\section*{Question: which texture coefficient do my NiSi pole figures miss, and how large is it?}

I am working on an exercise about a polycrystalline NiSi contact film patterned into parallel lines. NiSi is treated as orthorhombic with rotation group 222 and crystal axes $a,b,c$. The sample axes are $s_1$ along the lines, $s_2$ across them in the film plane, and $s_3$ along the film normal. The texture is taken to be unchanged by half-turns about each sample axis.

All values below were made up for the exercise and rounded as data are. The first set comes from pole figures. It gives the density of each crystal axis along each sample axis, in multiples of a random film:

\begin{center}
\begin{tabular}{lccc}
 & $s_1$ & $s_2$ & $s_3$ \\ \hline
$a$ & 1.32 & 0.90 & 0.79 \\
$b$ & 0.85 & 1.26 & 0.94 \\
$c$ & 0.86 & 0.83 & 1.27
\end{tabular}
\end{center}

Each entry has an independent standard error of 0.02, rounding included.

The second set comes from an orientation map, in which 2500 independent points sample the film by volume. At each point the three crystal axes of one grain were found together and written as a right-handed rotation matrix $g$, with $g_{ij}$ the cosine between crystal axis $i$ and sample axis $j$. From each matrix I formed
\begin{equation}
t(g)=g_{11}g_{22}g_{33}+g_{12}g_{23}g_{31}+g_{13}g_{21}g_{32}
+g_{12}g_{21}g_{33}+g_{11}g_{23}g_{32}+g_{13}g_{22}g_{31}.
\end{equation}
All six signs are positive, so this is the permanent of $g$, not its determinant. Its mean over the map is 0.073, rounded in steps of 0.001, and its standard deviation is 0.37, rounded to two decimals.

The model keeps harmonic orders up to $l=3$. Which coefficients follow from the pole figures, which one needs the map, and what are their errors?

\section*{Answer}

The pole figures fix the four coefficients of order 2. The one coefficient of order 3 is invisible to them and comes from the map. Here is why, followed by the numbers.

\subsection*{1. Why odd orders vanish from pole figures}

Let $f(g)$ be the orientation density, normalised so that its average over all rotations is 1. The matrix $g$ turns the sample components $y$ of a unit vector into its crystal components $h=gy$. With real spherical harmonics normalised by $\int Y_{l\mu}^2\,d\Omega=1$, define the orthogonal matrices $D^l(g)$ by
\begin{equation}
Y_{l\mu}(gy)=\sum_\nu D^l_{\mu\nu}(g)\,Y_{l\nu}(y),\qquad
f(g)=\sum_{l\mu\nu}C_l^{\mu\nu}D^l_{\mu\nu}(g).
\end{equation}

The density $P_h(y)$ of the directed pole $h$ along $y$ is the average of $f$ over all $g$ with $gy=h$. These rotations are $g=R_h(\varphi)g_0$, where $g_0$ is one of them and $R_h(\varphi)$ turns about $h$. Within order $l$, the harmonics unchanged by every turn about $h$ form a one-dimensional space, spanned by the vector with components $Y_{l\mu}(h)$. Its squared length is $(2l+1)/4\pi$. Averaging over $\varphi$ projects onto this vector, so
\begin{equation}
P_h(y)=\sum_{l\mu\nu}\frac{4\pi}{2l+1}\,C_l^{\mu\nu}\,Y_{l\mu}(h)\,Y_{l\nu}(y).
\end{equation}

Under Friedel's law, $h$ and $-h$ diffract with equal intensity and at the same Bragg angle. In kinematic diffraction the measured pole figure is therefore
\begin{equation}
\bar P_h(y)=\tfrac12\left[P_h(y)+P_{-h}(y)\right].
\end{equation}
Since $Y_{l\mu}(-h)=(-1)^lY_{l\mu}(h)$, every odd order cancels, for every reflection and every sample direction. 

\subsection*{2. The first hidden order}

The number $N_l$ of harmonics invariant under a rotation group is the group average of the character
\begin{equation}
\chi_l(\omega)=\frac{\sin[(2l+1)\omega/2]}{\sin(\omega/2)}.
\end{equation}
The identity contributes $2l+1$ and a half-turn contributes $(-1)^l$. Group 222 has one identity and three half-turns, hence
\begin{equation}
N_l=\tfrac14\left[2l+1+3(-1)^l\right],\qquad N_1=0,\quad N_2=2,\quad N_3=1.
\end{equation}
The first odd order that the crystal symmetry allows, and that the pole figures hide, is $l=3$. Its harmonic is proportional to $u_1u_2u_3$, with $u$ a unit vector in crystal axes.

The same average for three other rotation groups reads
\begin{align}
422:&\quad \tfrac18\left[2l+1+5\chi_l(\pi)+2\chi_l(\pi/2)\right],\\
622:&\quad \tfrac1{12}\left[2l+1+7\chi_l(\pi)+2\chi_l(2\pi/3)+2\chi_l(\pi/3)\right],\\
432:&\quad \tfrac1{24}\left[2l+1+9\chi_l(\pi)+8\chi_l(2\pi/3)+6\chi_l(\pi/2)\right].
\end{align}
Going up through odd $l$, the first nonzero values occur at $l=5$, $7$ and $9$, respectively.

\subsection*{3. The model for your film}

Your sample axes carry the same three half-turns, so the sample side also has $N_l$ harmonics. That leaves no coefficient at $l=1$, $2\times2=4$ at $l=2$, and $1\times1=1$ at $l=3$.

The order-2 invariants are the combinations $\sum_i a_iu_i^2$ with $\sum_i a_i=0$. Between two of them, the rotation has matrix elements built from $g_{ij}^2$. For order 3, the coefficient of $y_1y_2y_3$ in $(gy)_1(gy)_2(gy)_3$ is your $t(g)$, and no order-3 harmonic orthogonal to $y_1y_2y_3$ contains that monomial. The model is therefore
\begin{equation}
f(g)=1+\sum_{ij}Q_{ij}\,g_{ij}^2+\kappa\,t(g),\qquad
\sum_iQ_{ij}=\sum_jQ_{ij}=0.
\end{equation}

Now take the pole average. Write $g=hy^{T}+W$, where $W$ maps the plane normal to $y$ onto the plane normal to $h$ through a uniformly distributed angle. Then $W_{ij}$ averages to zero and $W_{ij}^2$ to $\frac12(1-h_i^2)(1-y_j^2)$, so that
\begin{equation}
\langle g_{ij}^2\rangle=h_i^2y_j^2+\tfrac12(1-h_i^2)(1-y_j^2).
\end{equation}
For order 3, the normalised harmonic is $\sqrt{105/4\pi}\,u_1u_2u_3$, and the general formula of section 1 gives
\begin{equation}
\langle t\rangle=\frac{4\pi}{7}\,\frac{105}{4\pi}\,h_1h_2h_3\,y_1y_2y_3
=15\,h_1h_2h_3\,y_1y_2y_3 .
\end{equation}
This changes sign with $h$. Because the rows and columns of $Q$ sum to zero, the measured pole figure is
\begin{equation}
\bar P_h(y)=1+\tfrac32\sum_{ij}Q_{ij}h_i^2y_j^2 ,
\end{equation}
without $\kappa$. At your nine readings $M_{ij}$ it reduces to $M_{ij}=1+\frac32Q_{ij}$.

\subsection*{4. Order 2 from the pole figures}

Let $J$ be the $3\times3$ matrix of ones, $Z=M-J$ and $K=I-J/3$. The matrix $K$ removes a mean. Nine readings with equal errors face four free parameters, and least squares projects $Z$ onto the matrices with zero row and column sums:
\begin{equation}
Q=\tfrac23\,KZK.
\end{equation}
Your data give
\begin{equation}
Q=\begin{pmatrix}
0.206 & -0.065 & -0.141\\
-0.116 & 0.166 & -0.050\\
-0.090 & -0.101 & 0.190
\end{pmatrix}.
\end{equation}

The errors follow from the same linear map. With $\sigma_M$ the error of one reading and $K_{ii}=2/3$,
\begin{equation}
\sigma_Q=\tfrac23\,\sigma_M\sqrt{K_{ii}K_{jj}}=\tfrac49\,\sigma_M .
\end{equation}
This is 0.0089 for each element. The elements are correlated, because their rows and columns sum to zero.

The five unused combinations of the data test the fit. The sum of squared residuals divided by $\sigma_M^2$ is 4.2. For Gaussian errors its expectation is 5 and its standard deviation $\sqrt{10}$, so the value lies within one standard deviation of expectation.

\subsection*{5. What positivity adds}

A density cannot be negative. Consider the orientations that put each crystal axis along a sample axis, up to sign. Each belongs to a permutation $p$, with crystal axis $i$ along sample axis $p(i)$. One product in $t$ survives, and $\det g=1$ makes it $+1$ for even and $-1$ for odd permutations. Hence
\begin{equation}
f_p=1+q_p\pm\kappa,\qquad q_p=\sum_iQ_{i,p(i)},
\end{equation}
with the upper sign for even $p$. Requiring $f_p\ge0$ gives
\begin{equation}
-\left(1+\min_{\rm even}q_p\right)\le\kappa\le1+\min_{\rm odd}q_p .
\end{equation}
At the fitted $Q$ this excludes every $\kappa$ outside the interval from -0.64 to 0.94.

There is also a sufficient condition. The matrix $g_{ij}^2$ has non-negative entries, and its rows and columns sum to 1. By Birkhoff's theorem it is a weighted mean of permutation matrices, so $\sum_{ij} Q_{ij}g_{ij}^2\ge\min_p q_p$. Moreover $|t|\le1$, since $t$ is an element of an orthogonal matrix. Every $\kappa$ with
\begin{equation}
|\kappa|\le1+\min_p q_p=0.64
\end{equation}
thus gives a non-negative density, and all of these densities have identical pole figures. The pole data leave a range for $\kappa$, not a value.

\subsection*{6. Order 3 from the map}

Why can the map see $\kappa$ if its diffraction patterns also obey Friedel's law? Each pattern fixes the three axes of one grain as undirected lines. Choosing signs so that the triad is right-handed leaves four frames, related by the half-turns of 222. These flip two rows of $g$ at a time and leave $t$ unchanged. The information lies in the joint position of the three axes in one grain, which separate pole figures discard.

Averages over all rotations, written $\langle\cdot\rangle_0$, now isolate $\kappa$:
\begin{itemize}
\item Exchanging two rows of $g$ and reversing one of them is a rotation that turns $t$ into $-t$. Hence $\langle t\rangle_0=\langle t^3\rangle_0=0$.
\item Cyclic permutations of rows or columns are rotations that leave $t$ unchanged. Hence $\langle t\,g_{ij}^2\rangle_0$ and $\langle t^2g_{ij}^2\rangle_0$ do not depend on $i$ or $j$, and their sums with $Q_{ij}$ vanish.
\item Schur orthogonality gives $\langle t^2\rangle_0=1/(2l+1)=1/7$ at $l=3$.
\end{itemize}
With $f$ as weight, the mean and variance of $t$ in the film are
\begin{equation}
\bar t=\frac{\kappa}{7},\qquad
{\rm Var}(t)=\frac17-\frac{\kappa^2}{49}.
\end{equation}
So $\kappa=7\bar t=0.51$. The model predicts a standard deviation of 0.371 for $t$, which agrees with your reading within half its rounding step.

For $N$ independent points and a rounding step $\delta$ in the mean, with the rounding error taken as uniform and independent,
\begin{equation}
\sigma_\kappa=7\sqrt{\frac{1/7-\bar t^{\,2}}{N}+\frac{\delta^2}{12}} .
\end{equation}
This gives $\sigma_\kappa=0.052$. The hidden coefficient differs from zero by 9.8 standard errors. It also satisfies the sufficient condition of section 5, so the fitted density is nowhere negative.

Handedness mistakes act as a systematic error. A left-handed entry replaces $g$ by $-g$, which reverses $t$ but leaves all $g_{ij}^2$ as they were. If a fraction $w$ of the entries is left-handed, independently of orientation, then the mean shrinks by the factor $1-2w$. The true coefficient would be $\kappa/(1-2w)$, with $\kappa$ the value found above. The shift equals $\sigma_\kappa$ at
\begin{equation}
w=\frac{\sigma_\kappa}{2(\kappa+\sigma_\kappa)}=0.046.
\end{equation}

\subsection*{7. What the missing term does to the texture}

The table compares the axis-aligned densities $f_p$ without and with the hidden term. Its first column lists the sample axes along which $a,b,c$ lie.

\begin{center}
\begin{tabular}{lcc}
$a,b,c$ along & $\kappa$ set to 0 & $\kappa$ from the map \\ \hline
$s_1,s_2,s_3$ & 1.56 & 2.07 \\
$s_2,s_3,s_1$ & 0.80 & 1.31 \\
$s_3,s_1,s_2$ & 0.64 & 1.15 \\
$s_2,s_1,s_3$ & 1.01 & 0.50 \\
$s_1,s_3,s_2$ & 1.06 & 0.54 \\
$s_3,s_2,s_1$ & 0.94 & 0.42
\end{tabular}
\end{center}

For the errors, write $q_p$ as the sum of the elements of $Q$ selected by a permutation matrix $\Pi$. Its weights on the data are $\frac23K\Pi K=\frac23(\Pi-J/3)$. The squared elements of $\Pi-J/3$ sum to $3-2+1=2$, and the two data sets are independent, so
\begin{equation}
\sigma_q=\frac{2\sqrt2}{3}\,\sigma_M,\qquad
\sigma_f=\sqrt{\sigma_q^2+\sigma_\kappa^2}.
\end{equation}
Numerically, $\sigma_q=0.019$ and $\sigma_f=0.055$. The first propagates the reading errors into the middle column and does not include the omission of $\kappa$. The second is the standard error of each entry in the last column.

The omission changes the ranking. With $\kappa=0$, the orientation $s_3,s_1,s_2$ has the lowest density of the six. With the measured $\kappa$, it lies above all three odd permutations. Both columns reproduce the same pole figures.

How large must $\kappa$ be for the orientation $s_3,s_1,s_2$ to overtake all three odd permutations? The figure shows these four densities $f_p$ against $\kappa$, with $Q$ held at its fitted value. The rising line meets the first falling line at $\kappa=0.15$ and the last at $\kappa=0.21$, well below the map value of 0.51.

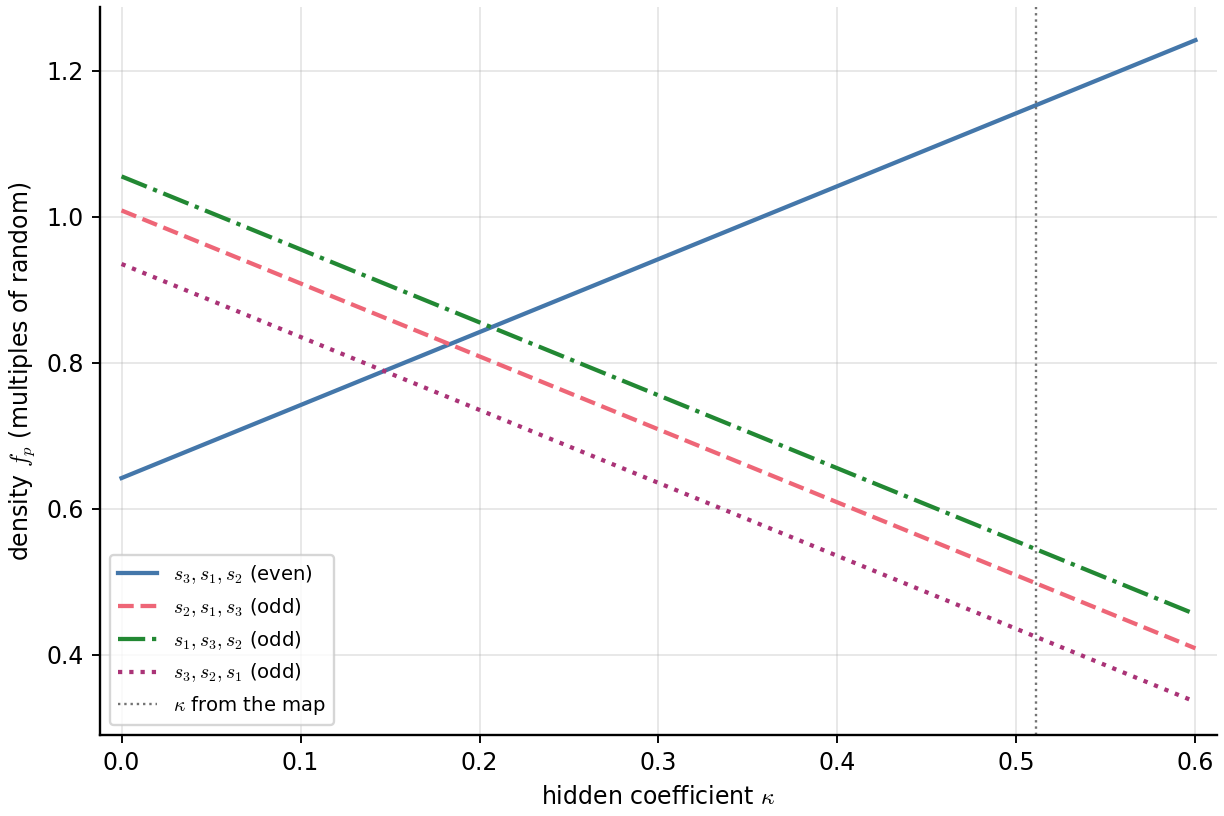

The inferred parameters are thus the matrix $Q$ of section 4, with error 0.0089 per element, and $\kappa=0.51\pm0.05$. They rest on the half-turn symmetries of crystal and sample, Friedel's law, independent volume-weighted map points, and a series that ends at $l=3$.